Question

Why has the Hubbard model no magnetic or superconducting long-range order in one and two dimensions, and how does that fit with a Kosterlitz–Thouless phase?

I would like to see the Koma–Tasaki bound derived with its constants. The claim is that at any T > 0 the pair and transverse spin correlations are bounded by a decaying exponential on a chain and by an inverse power of the distance on the square lattice, whatever the value of U. How can a gauge transformation produce a decay law, and why does the interaction drop out? And if the attractive model on the square lattice has a Kosterlitz–Thouless phase with power-law pair correlations, what does the bound say about the exponent?

Answer

The bound follows from a gauge rotation by an imaginary angle. This rotation multiplies the correlation by a real factor that can be made small, leaves the interaction unchanged, and changes the hopping by a controlled amount. Balancing the gain against the cost gives the decay law.

1. Premises

Let Λ be a chain of L sites or an L × L square lattice, with free boundaries and lattice constant 1. The symbol Σ_b denotes a sum over nearest-neighbour bonds b = (u,v), each counted once. With fermion operators c_uσ and n_uσ = c†_uσ c_uσ, the Hamiltonian is

H = −t Σ_b Σ_σ (c†_uσ c_vσ + c†_vσ c_uσ) + V,

V = Σ_u [U n_u↑ n_u↓ − μ(n_u↑ + n_u↓) − h Sᶻ_u].

Here Sᶻ_u = (n_u↑ − n_u↓)/2 and t > 0, while U, μ and h are arbitrary real numbers. Averages are ⟨A⟩ = Tr(A e^(−βH))/Z over the whole Fock space, with Z = Tr e^(−βH) and β = 1/(k_B T). The reduced temperature is τ = k_B T/t > 0.

For two sites x ≠ y at Euclidean distance r we bound C(x,y) = ⟨A⟩ in two cases:

Pairs: A = P†_x P_y, with P†_x = c†_x↑ c†_x↓.

Transverse spins: A = S⁺_x S⁻_y, with S⁺_x = c†_x↑ c_x↓ and S⁻_y = (S⁺_y)†.

Each fermion operator has operator norm 1, so ‖A‖ ≤ 1 in both cases.

2. The complex gauge rotation

Choose a real number θ_u on every site and define

G = exp(−Σ_u Σ_σ q_σ θ_u n_uσ).

Take q_↑ = q_↓ = 1 for pairs, and q_↑ = 1, q_↓ = −1 for spins. G is invertible. Since c†_uσ raises n_uσ by one and c_uσ lowers it by one,

G c†_uσ G⁻¹ = exp(−q_σ θ_u) c†_uσ,  G c_uσ G⁻¹ = exp(q_σ θ_u) c_uσ.

Multiplying the four factors in A gives, in both cases,

G A G⁻¹ = exp[−2(θ_x − θ_y)] A.  (1)

V is a function of the occupation numbers and therefore commutes with G. This is the step at which U, μ and h drop out.

In the hopping term, c†_uσ c_vσ acquires the factor exp[−q_σ(θ_u − θ_v)], and its adjoint acquires the reciprocal factor. Splitting the exponentials into cosh and sinh gives

G H G⁻¹ = H + K + iW,  (2)

K = −t Σ_b Σ_σ [cosh(θ_u − θ_v) − 1] (c†_uσ c_vσ + c†_vσ c_uσ),

iW = t Σ_b Σ_σ q_σ sinh(θ_u − θ_v) (c†_uσ c_vσ − c†_vσ c_uσ).

The last bracket is anti-Hermitian, so both K and W are Hermitian. The change of first order in the differences of θ lies in iW, whereas K starts at second order.

3. Removing the anti-Hermitian part

A trace is invariant under a similarity transformation. Equations (1) and (2) therefore give

Tr(A e^(−βH)) = exp[−2(θ_x − θ_y)] Tr(A e^(−β(H + K + iW))).  (3)

The Fock space has finite dimension, so the Lie–Trotter formula applies:

e^(−β(H + K + iW)) = lim B^N as N → ∞,  B = e^(−β(H + K)/N) e^(−iβW/N).

Let ‖B‖_N be the Schatten norm, the N-th root of the sum of the N-th powers of the singular values of B. The second factor of B is unitary and does not change the singular values. Hence (‖B‖_N)^N = Tr e^(−β(H + K)). Hölder's inequality for Schatten norms then gives

|Tr(A B^N)| ≤ ‖A‖ (‖B‖_N)^N ≤ Tr e^(−β(H + K)).

This holds for every N and so in the limit. W has disappeared from the estimate.

By the min–max principle, each eigenvalue of H + K is at least the corresponding eigenvalue of H minus ‖K‖. Therefore

Tr e^(−β(H + K)) ≤ e^(β‖K‖) Z.

The operator c†_uσ c_vσ + c†_vσ c_uσ gives zero when its two orbitals are both empty or both filled, and it exchanges the two singly occupied states. Its eigenvalues are 0 and ±1, and its norm is 1. With two spin directions per bond, the triangle inequality gives

‖K‖ ≤ 2t Σ_b [cosh(θ_u − θ_v) − 1].

Insert these estimates in (3), divide by Z and use βt = 1/τ:

|C(x,y)| ≤ exp( −2(θ_x − θ_y) + (2/τ) Σ_b [cosh(θ_u − θ_v) − 1] ).  (4)

This is true for every real choice of θ.

4. Optimising the amplitude

Suppose that a real function φ on the sites and a number R > 0 satisfy three conditions:

(a) φ_x − φ_y = R;

(b) Σ_b (φ_u − φ_v)² ≤ R;

(c) |φ_u − φ_v| ≤ 1 on every bond.

Set θ = sφ with s > 0. For |δ| ≤ 1, comparing the power series term by term shows that cosh(sδ) − 1 ≤ δ²(cosh s − 1). The exponent in (4) is thus at most

−R [2s − (2/τ)(cosh s − 1)].

The bracket is concave in s and has its maximum at sinh s = τ. Substituting this value gives

|C(x,y)| ≤ e^(−fR),  f(τ) = 2 arsinh τ − 2(√(1 + τ²) − 1)/τ.  (5)

Expansion at small τ gives f = τ − τ³/12 + O(τ⁵), so f is proportional to T/t at low temperature. The derivative

df/dτ = 2(√(1 + τ²) − 1)/τ²

is positive. Hence f increases with temperature and is positive at every T > 0. It remains to construct φ.

5. The chain

Let x < y. Take φ_u = r for u ≤ x, φ_u = y − u between x and y, and φ_u = 0 for u ≥ y. The function drops by 1 across each of r bonds and is constant elsewhere. Conditions (a) to (c) hold with R = r, so

|C(x,y)| ≤ e^(−fr)  in one dimension.  (6)

6. The square lattice

Write ∫_k for the integral over −π ≤ k₁, k₂ ≤ π with measure dk₁dk₂/(2π)². On the infinite lattice define

ε(k) = 4 − 2 cos k₁ − 2 cos k₂,

a(u) = ∫_k [1 − cos(k·u)]/ε(k),

φ_u = a(u − y) − a(u − x),

and restrict φ to Λ. Since a is even and a(0) = 0, condition (a) holds with R = 2a(x − y).

For (b), the difference of φ along the lattice direction j has the Fourier transform

(e^(ik_j) − 1)(e^(−ik·x) − e^(−ik·y))/ε(k),

which is bounded. Because Σ_j |e^(ik_j) − 1|² = ε(k), Parseval's theorem gives for the sum of squared differences over the infinite lattice

∫_k 2[1 − cos(k·(x − y))]/ε(k) = R.

The bonds of Λ are a subset of these bonds, which proves (b).

For (c), write k for k₂ from here on in one-dimensional integrals, and define λ ≥ 0 by cosh λ = 2 − cos k. For 0 ≤ k ≤ π put p = sin(k/2). Then p = sinh(λ/2) and sinh λ = 2p√(1 + p²). The geometric series Σ_m e^(−|m|λ) e^(imk₁) = sinh λ/(cosh λ − cos k₁), summed over all integers m, gives

(1/2π) ∫ cos(mk₁) dk₁/(2 cosh λ − 2 cos k₁) = e^(−|m|λ)/(2 sinh λ),  (7)

where the integral runs from −π to π. Across a bond in direction 2, the cosine in the definition of a changes by at most 2|sin(k₂/2)|. By (7) with m = 0, the function a changes by at most

(1/π) ∫₀^π p dk/sinh λ = (1/2π) ∫₀^π dk/√(1 + p²) ≤ 1/2.

Direction 1 follows by symmetry. Since φ is a difference of two such functions, (c) holds.

Next we find how R grows with distance. By the lattice symmetries we may take x − y = (m₁, m₂) with m₁ ≥ m₂ ≥ 0, so that m₁ ≥ r/√2. Equation (7) gives

R = (1/π) ∫₀^π [1 − e^(−m₁λ) cos(m₂k)] dk/sinh λ.  (8)

Replacing cos(m₂k) by 1 cannot increase the integral. Now change the variable to λ, which runs from 0 to λ₀ = 2 arsinh 1:

dk/sinh λ = dλ/[2p√(1 − p²)].

We have λ/2 = arsinh p ≥ p/√(1 + p²) ≥ p√(1 − p²), so the weight multiplying dλ is at least 1/λ. Thus

πR ≥ ∫₀^λ₀ (1 − e^(−m₁λ)) dλ/λ = ln(m₁λ₀) + γ + E₁(m₁λ₀),

where γ is Euler's constant and the exponential integral E₁ is positive. It follows that πR ≥ ln(κr), with κ = λ₀e^γ/√2 = 2.22. Since κ > 1, equation (5) yields

|C(x,y)| ≤ r^(−η₀),  η₀ = f/π,  in two dimensions.  (9)

At low temperature η₀ ≈ k_B T/(πt).

On a lattice axis m₂ = 0, and the replacement of the cosine changes nothing. The difference between the weight and 1/λ is integrable on (0, λ₀), so on an axis R = (ln r)/π + O(1) at large r.

7. Absence of long-range order

For any wave vector Q define

Φ(Q) = |Λ|⁻² Σ_x Σ_y e^(iQ·(x − y)) C(x,y),

where |Λ| is the number of sites. Long-range order at Q means that Φ(Q) does not tend to zero as L → ∞. Each term with x = y has modulus at most 1.

On the chain, summing (6) as a geometric series gives

|Φ(Q)| ≤ coth(f/2)/L.

On the square lattice, at most 8j sites lie at maximum-norm distance j from a given site, with 1 ≤ j < L, and their Euclidean distance is at least j. Put η₁ = min(η₀, 1). Each such shell contributes at most 8j^(1 − η₁) ≤ 8L^(1 − η₁), so

|Φ(Q)| ≤ L⁻² + 8L^(−η₁).

Both bounds tend to zero. Under the premises of section 1 there is therefore no on-site pair order and no transverse magnetic order, at any Q, any T > 0 and any U, μ and h.

At h = 0 the Hamiltonian is invariant under spin rotations. Then ⟨Sᶻ_x Sᶻ_y⟩ = ⟨S⁺_x S⁻_y⟩/2 for x ≠ y, which excludes longitudinal magnetic order as well.

For pairs on bonds, replace P†_x by c†_x↑ c†_x′↓ with x′ a neighbour of x, and likewise at y. By (c), the factor in (1) grows by at most e^(2s), which is independent of r. Order in any linear combination of nearest-neighbour pairs, including the d-wave one, is thus also excluded.

8. Consequence for a Kosterlitz–Thouless phase

Take U < 0 on the square lattice, with L → ∞. As an additional premise, describe a Kosterlitz–Thouless phase by a classical Gaussian phase field χ with energy (J/2) Σ_b (χ_u − χ_v)², where J is the renormalised stiffness. At large distance the pair correlation is taken to be C₀⟨exp[i(χ_x − χ_y)]⟩ with a constant C₀ > 0.

By equipartition, the Fourier modes of χ have variance k_B T/(Jε). The variance of χ_x − χ_y is then k_B T R/J, with the same R as in (8). The Gaussian average gives

C(x,y) ≈ C₀ exp[−k_B T R/(2J)].  (10)

Along an axis this is a power law with exponent η = k_B T/(2πJ). Since R grows without limit, compatibility of (10) with (5) requires

η ≥ η₀,  that is,  J ≤ k_B T/(2f).  (11)

The upper limit on J tends to t/2 as T → 0. A power law is therefore compatible with the theorem provided that it decays at least as fast as (9).

The Kosterlitz–Thouless criterion for vortices to remain bound is J ≥ 2k_B T/π, or η ≤ 1/4. Together with (11) it requires f(τ) ≤ π/4. Because f is increasing, such a phase is confined to τ ≤ τ*, where f(τ*) = π/4. The root is τ* = 0.825, independent of U and of the filling.

Comparing the lower limit η₀ = f/π with the upper limit 1/4 set by the vortex criterion shows the room left for a Kosterlitz–Thouless phase on the square lattice. Its exponent must lie above the curve η₀(τ) and below the horizontal line, in a window that narrows with rising temperature and closes at τ* = 0.825. The low-temperature form τ/π lies slightly above η₀ and stays close to it throughout this window.

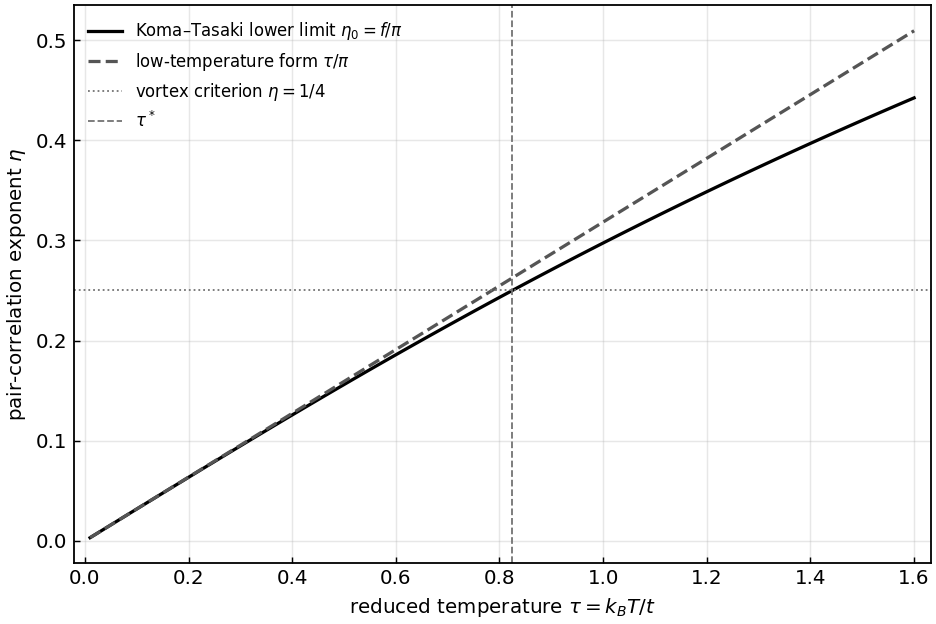

9. Numerical illustration

Consider a model attractive square lattice with an assumed hopping t = 100 meV and an assumed stiffness J = 10 meV at T = 100 K. Then τ = 0.08617 and f = 0.08612, and the exponent of the bound is η₀ = 0.0274.

For two sites r = 1000 lattice constants apart along an axis, (8) gives R = 2.71. Equation (5) bounds the pair correlation by 0.792, and the simpler form (9) bounds it by 0.827. The phase model (10) gives C/C₀ = 0.311 at this distance.

The exponent of the phase model is η = 0.137, which lies between η₀ and 1/4. Correspondingly, the assumed stiffness is below the limit of 50.03 meV set by (11), and the temperature is below τ*t/k_B = 957 K. The model thus meets both the Koma–Tasaki bound and the vortex criterion, with a pair correlation that falls to zero as the power r^(−0.137).